# Full-depletion radius of a wire with a wrap-around Schottky contact

## Statement

A long n-type semiconductor wire of radius $R$ is enclosed by a metal shell that forms a Schottky contact over the whole side surface. If the wire is thick, a neutral core of radius $r_0$ remains on its axis. The core radius follows from

$$\psi_s=\frac{qN_D}{4\varepsilon}\left[R^2-r_0^2-2r_0^2\ln\frac{R}{r_0}\right]. \tag{1}$$

The core vanishes when $R\le R_c$, with

$$R_c=\sqrt{\frac{4\varepsilon\psi_s}{qN_D}}=\sqrt2\,W,\qquad W=\sqrt{\frac{2\varepsilon\psi_s}{qN_D}}, \tag{2}$$

where $W$ is the depletion width of a planar junction with the same $\psi_s$, $N_D$ and $\varepsilon$.

**Conventions.** SI units are used. The elementary charge is $q>0$, the permittivity is $\varepsilon=\varepsilon_r\varepsilon_0$, $r$ is the distance from the axis, and $\phi(r)$ is the electrostatic potential. The radial field $E_r=-d\phi/dr$ is positive when it points outwards.

**Premises.**

- The wire is uniform along its axis and around it, and the system is in equilibrium.
- The donors have uniform density $N_D$ and are all ionised.
- The shell fixes the barrier $\Phi_B=E_C(R)-E_F$, an energy, at every point of the surface.
- In Problems 1 to 4 the depletion approximation holds: the charge density is $qN_D$ in the depleted region and zero in the neutral core, with a sharp edge between them.

In neutral material the conduction band edge lies $E_n=(E_C-E_F)_{\text{neutral}}$ above the Fermi level. The band bending between neutral material and the surface is therefore

$$\psi_s=\frac{\Phi_B-E_n}{q}, \tag{3}$$

and it is taken to be positive. It is fixed by the barrier and the doping, and does not depend on $R$.

## Problem 1: the field in the depleted shell

Show that for $r_0\le r\le R$

$$E_r(r)=\frac{qN_D}{2\varepsilon}\,\frac{r^2-r_0^2}{r}. \tag{4}$$

**Solution.** The neutral core is an equipotential, so $E_r=0$ for $r<r_0$. There is no sheet charge at $r_0$, and the field is continuous there.

Apply Gauss's law to a coaxial cylinder of radius $r$ and length $L$. By symmetry the flux passes through the side surface, whose area is $2\pi rL$. The enclosed charge is that of the donors between $r_0$ and $r$:

$$\varepsilon\,2\pi rL\,E_r=qN_D\,\pi\left(r^2-r_0^2\right)L .$$

Division by $2\pi rL\varepsilon$ gives (4). The result satisfies Poisson's equation in cylindrical form, since

$$\frac1r\frac{d}{dr}\left(rE_r\right)=\frac1r\,\frac{qN_D}{2\varepsilon}\,2r=\frac{qN_D}{\varepsilon}.$$

The field points outwards, from the positive donors to the negative charge on the metal.

## Problem 2: the band bending

Show that a wire with a neutral core obeys (1).

**Solution.** The potential falls from the core to the surface by the integral of the field:

$$\phi(r_0)-\phi(R)=\int_{r_0}^{R}E_r\,dr=\frac{qN_D}{2\varepsilon}\int_{r_0}^{R}\left(r-\frac{r_0^2}{r}\right)dr .$$

The two terms integrate to

$$\frac{qN_D}{2\varepsilon}\left[\frac{R^2-r_0^2}{2}-r_0^2\ln\frac{R}{r_0}\right].$$

The electron energy is $-q\phi$ plus a constant, so the conduction band edge rises by $q[\phi(r_0)-\phi(R)]$ from the core to the surface. At the core it lies $E_n$ above $E_F$, at the surface $\Phi_B$. By (3) the potential drop equals $\psi_s$, and taking the factor $1/2$ out of the bracket gives (1).

## Problem 3: the radius at which the core vanishes

Show that (1) has exactly one solution $0<r_0<R$ if $R>R_c$ and none if $R\le R_c$. Show also that $R_c=\sqrt2\,W$.

**Solution.** Let $x=r_0/R$ and

$$f(x)=1-x^2+2x^2\ln x .$$

Because $\ln(R/r_0)=-\ln x$, equation (1) becomes

$$f(x)=\frac{4\varepsilon\psi_s}{qN_DR^2}=\left(\frac{R_c}{R}\right)^2 . \tag{5}$$

The derivative is

$$f'(x)=-2x+4x\ln x+2x=4x\ln x,$$

which is negative for $0<x<1$. Since $x^2\ln x\to0$ as $x\to0$, the function falls strictly from the limit 1 at $x\to0$ to the value 0 at $x=1$. It takes each value between 0 and 1 once.

If $R>R_c$, the right side of (5) lies between 0 and 1, and there is one core radius. As $R$ decreases to $R_c$, the right side rises to 1 and $r_0/R$ falls to zero. If $R\le R_c$, the right side is at least 1, and no core of positive radius exists.

For the planar junction, let $y$ be the distance from the depletion edge towards the metal. Gauss's law gives the field $qN_Dy/\varepsilon$, and the band bending is

$$\psi_s=\int_0^W\frac{qN_Dy}{\varepsilon}\,dy=\frac{qN_DW^2}{2\varepsilon}.$$

Hence $W^2=2\varepsilon\psi_s/(qN_D)=R_c^2/2$, which proves (2).

The factor has a geometric origin. At distance $a$ from the point of zero field, the planar field is $qN_Da/\varepsilon$, while the field in a coreless wire is $qN_Da/(2\varepsilon)$. Over equal thickness the wire supports half the band bending, so the same $\psi_s$ needs a thickness larger by $\sqrt2$.

## Problem 4: the depletion width of a thicker wire

Let $w=R-r_0$ be the depletion width of a wire with $R>R_c$. Show that

$$W<w<\sqrt2\,W, \tag{6}$$

and that for $R\gg W$

$$w=W\left[1+\frac{W}{6R}+O\!\left(\frac{W^2}{R^2}\right)\right]. \tag{7}$$

**Solution.** Let $u=w/R=1-x$. From $f'(x)=4x\ln x$ it follows that

$$\frac{d}{du}f(1-u)=-4(1-u)\ln(1-u).$$

The logarithmic series gives, for $0\le u<1$,

$$-(1-u)\ln(1-u)=u-\sum_{k=2}^{\infty}\frac{u^k}{k(k-1)} .$$

Integration from $u=0$, where $f(1)=0$, yields

$$\frac{f(1-u)}{u^2}=2-4\sum_{k=2}^{\infty}\frac{u^{k-1}}{(k-1)k(k+1)} . \tag{8}$$

Every term of the sum grows with $u$. The ratio therefore falls strictly from 2 at $u\to0$ to 1 at $u\to1$, the latter because $f(x)\to1$ as $x\to0$. Equation (5) reads $R_c^2=R^2f=w^2\,(f/u^2)$. With $f/u^2$ between 1 and 2, $w$ lies between $R_c/\sqrt2=W$ and $R_c=\sqrt2\,W$. This is (6).

For small $u$, the first term of the sum in (8) gives $f/u^2=2-2u/3+O(u^2)$. With $R_c^2=2W^2$,

$$W^2=w^2\left[1-\frac{w}{3R}+O\!\left(\frac{w^2}{R^2}\right)\right].$$

Taking the root and replacing $w$ by $W$ in the correction gives (7). The planar width is recovered as $R\to\infty$.

Equation (5) also gives $R/R_c=1/\sqrt{f(x)}$ and $w/W=\sqrt2\,(1-x)/\sqrt{f(x)}$. These ratios depend on $x$ alone:

| $r_0/R$ | $R/R_c$ | $w/W$ |
|---|---|---|
| $\to0$ | 1 | $\sqrt2$ |
| 1/4 | 1.14 | 1.21 |
| 1/2 | 1.57 | 1.11 |
| 3/4 | 2.96 | 1.05 |
| $\to1$ | $\to\infty$ | 1 |

## Problem 5: electrons left in a thin wire

Now drop the sharp depletion edge and admit mobile electrons with Boltzmann statistics. Holes are left out. Show that for $R<R_c$ the electron density obeys, at every point of the wire,

$$n(r)\le N_D\exp\left[-\frac{q\psi_s}{k_BT}\left(1-\frac{R^2}{R_c^2}\right)\right]. \tag{9}$$

Find a radius that guarantees $n\le\delta N_D$ for a chosen $\delta<1$.

**Solution.** Let $\Delta(r)=\phi(r)-\phi(R)$. The band edge is $E_C(r)-E_F=\Phi_B-q\Delta(r)$. With the effective density of states $N_C$,

$$n(r)=N_C\exp\left[-\frac{\Phi_B-q\Delta(r)}{k_BT}\right],\qquad N_D=N_C\exp\left[-\frac{E_n}{k_BT}\right].$$

The second relation is the neutrality condition that defines $E_n$. Dividing the two and using (3) gives

$$n(r)=N_D\exp\left[-\frac{q\psi_s-q\Delta(r)}{k_BT}\right]. \tag{10}$$

The charge density is $q(N_D-n)$. Since $n\ge0$, it is at most $qN_D$. Gauss's law then limits the field to

$$E_r(r)\le\frac{qN_Dr}{2\varepsilon},$$

and integration from $r$ to $R$ limits the potential difference:

$$\Delta(r)\le\frac{qN_D}{4\varepsilon}\left(R^2-r^2\right)\le\frac{qN_DR^2}{4\varepsilon}=\psi_s\frac{R^2}{R_c^2}. \tag{11}$$

Inserting (11) into (10) proves (9).

The right side of (9) is at most $\delta N_D$ if

$$R\le R_\delta=R_c\sqrt{1-\frac{k_BT}{q\psi_s}\ln\frac1\delta}, \tag{12}$$

provided that $\ln(1/\delta)<q\psi_s/(k_BT)$. The radius $R_\delta$ is smaller than $R_c$. The right side of (9) grows with $R$ and reaches $N_D$ at $R=R_c$, so (9) by itself guarantees $n\le\delta N_D$ only with the margin in (12).

The last member of (11) is also the potential difference between axis and surface in the depletion approximation when there is no core. It is smaller than $\psi_s$ for $R<R_c$: the band edge on the axis then lies further above the Fermi level than in neutral material.

## Problem 6: an n-Ge nanowire with a Pt shell

A germanium wire with donor density 10¹⁸ cm$^{-3}$ is enclosed by a platinum shell at 300 K. Find $W$ and $R_c$. Then treat two wires, with radii of 60 nm and 32 nm.

**Data.** The static dielectric constant of Ge is 16.2 at 300 K (compiled value, Ioffe Institute), and this bulk value is used for the wire. The barrier of the Pt shell is an assumed parameter, $\Phi_B=$ 0.5 eV. The effective density of states of the conduction band is also assumed, $N_C=$ 10¹⁹ cm$^{-3}$. The results below are those of this model.

**Solution, critical radius.** The neutrality condition of Problem 5 gives

$$E_n=k_BT\ln\frac{N_C}{N_D},$$

which is 0.0595 eV. By (3) the band bending is 0.440 V. Equation (2) then gives

- planar depletion width $W=$ 28.1 nm,
- full-depletion radius $R_c=$ 39.7 nm, or a diameter of 79.4 nm.

**Solution, thicker wire.** The radius of 60 nm exceeds $R_c$, so a neutral core remains. Equation (5) requires $f(x)=$ 0.438, and its root is $x=$ 0.475. The core radius is 28.5 nm and the depletion width is 31.5 nm, between $W$ and $\sqrt2\,W$ as (6) demands.

The neutral core fills the fraction $x^2=$ 0.226 of the cross-section. Subtracting the planar width from the radius would give a core radius of 31.9 nm and overstate the core area by a factor of 1.25.

**Solution, thinner wire.** The radius of 32 nm is larger than $W$ but smaller than $R_c$. The planar width would predict a core, whereas the cylindrical result gives none. The potential difference between axis and surface is, in the depletion approximation, $\psi_sR^2/R_c^2=$ 0.286 V.

The bound (9) limits the electron density to 2.54 × 10¹⁵ cm$^{-3}$, which is 0.00254 of the donor density. For $\delta=$ 0.01, equation (12) gives $R_\delta=$ 33.9 nm. The thinner wire lies below this radius and meets the stricter condition too.

As the wire gets thinner, the neutral core vanishes at $R_c=$ 39.7 nm in the cylindrical result, whereas the planar estimate $R-W$ keeps a core down to $W=$ 28.1 nm. The curves show the core radius against the wire radius in the depletion approximation, with zero standing for no core. The donor density of 10¹⁸ cm$^{-3}$, the temperature of 300 K and the barrier of 0.5 eV are held fixed, as are the other data of this problem.

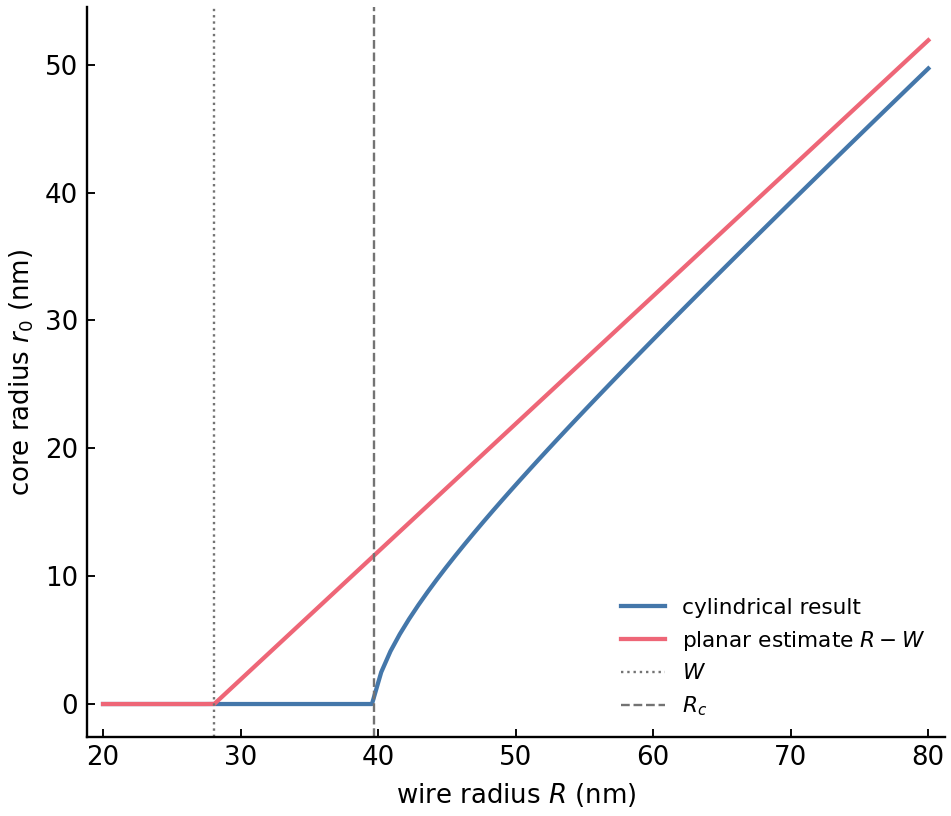

**Solution, check on the holes.** In the depletion potential the bands are highest at the surface, so the hole density is largest there. With Boltzmann statistics it is

$$p(R)=N_V\exp\left[-\frac{E_g-\Phi_B}{k_BT}\right].$$

The band gap of Ge is $E_g=$ 0.66 eV at 300 K (compiled value, Wing 2021). With an assumed effective density of states of the valence band $N_V=$ 5 × 10¹⁸ cm$^{-3}$, the surface value is 1.03 × 10¹⁶ cm$^{-3}$, or 0.0103 of the donor density. At these parameters the hole charge evaluated in the depletion potential is therefore below 2 percent of the donor charge everywhere in the wire.